Hi Nilufar,

The diffusion coefficient for your growth simulation is $D\approx10^6$ sites²/s. If the code wants the total hop rate on the square lattice, enter $4D$, because $D$ is the rate for each of the four directions.

You can get this from the yellow curve without knowing the flux or the coverage. Find where the two grey dashed lines cross, read $L_c$ and $k_c$ there, and take

$$D=\frac{k_cL_c}{4}.$$

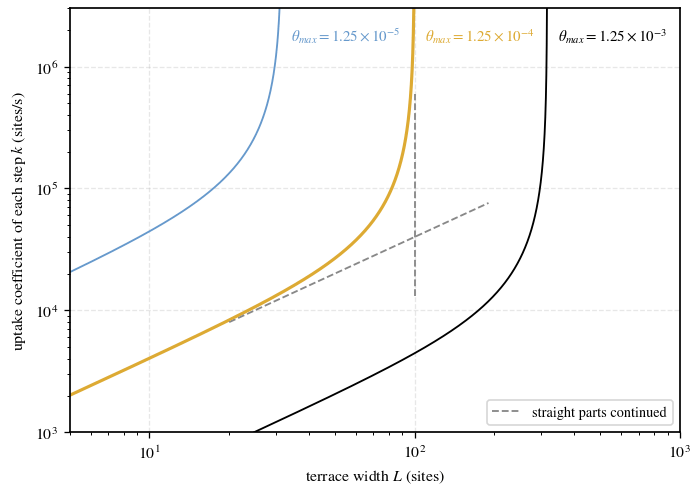

Each curve joins the pairs of terrace width $L$ and step uptake $k$ that give the same peak excess of adatoms, $\theta_{max}$, midway between two parallel steps. The curves are calculated for steady diffusion under a deposition flux $F$:

$$\theta_{max}=\frac{FL^2}{8D}+\frac{FL}{2k}.$$

The first term is the excess needed to drive atoms across the terrace. The second is the excess that builds up at the step edges because uptake is slow.

On the slanted part the edge term dominates, so $k=FL/(2\theta_{max})$, and $D$ has no influence there. On the vertical part uptake is so fast that only diffusion counts, and $L^2=8D\theta_{max}/F$. Each part contains the unknown ratio $F/\theta_{max}$, but at the crossing it cancels and leaves $k_cL_c=4D$.

The black curve makes a good check, since its coverage is ten times higher. It leaves the bottom of the plot at $L\approx25$, $k=10^3$, and turns vertical near $L\approx315$. Continuing the slanted part in proportion to $L$ gives

$$k_c\approx10^3\times\frac{315}{25}=1.26\times10^4,$$

$$D\approx\frac{1.26\times10^4\times315}{4}\approx1.0\times10^6.$$

The crossing has moved right and down, but the product is the same.

If you do this with curves of your own, take most care over the vertical part. Its position enters $D$ squared, because moving it also changes the height at which it meets the slanted line. A 5 % error in $L_c$ therefore becomes about 10 % in $D$, while a 5 % error in the height of the slanted line stays 5 %.

One condition for the simulation: the formula assumes that adatoms which meet separate again. If your pairs are permanent, islands will grow and capture adatoms, and the same $D$ will no longer reproduce these curves.

Best,
Tomasz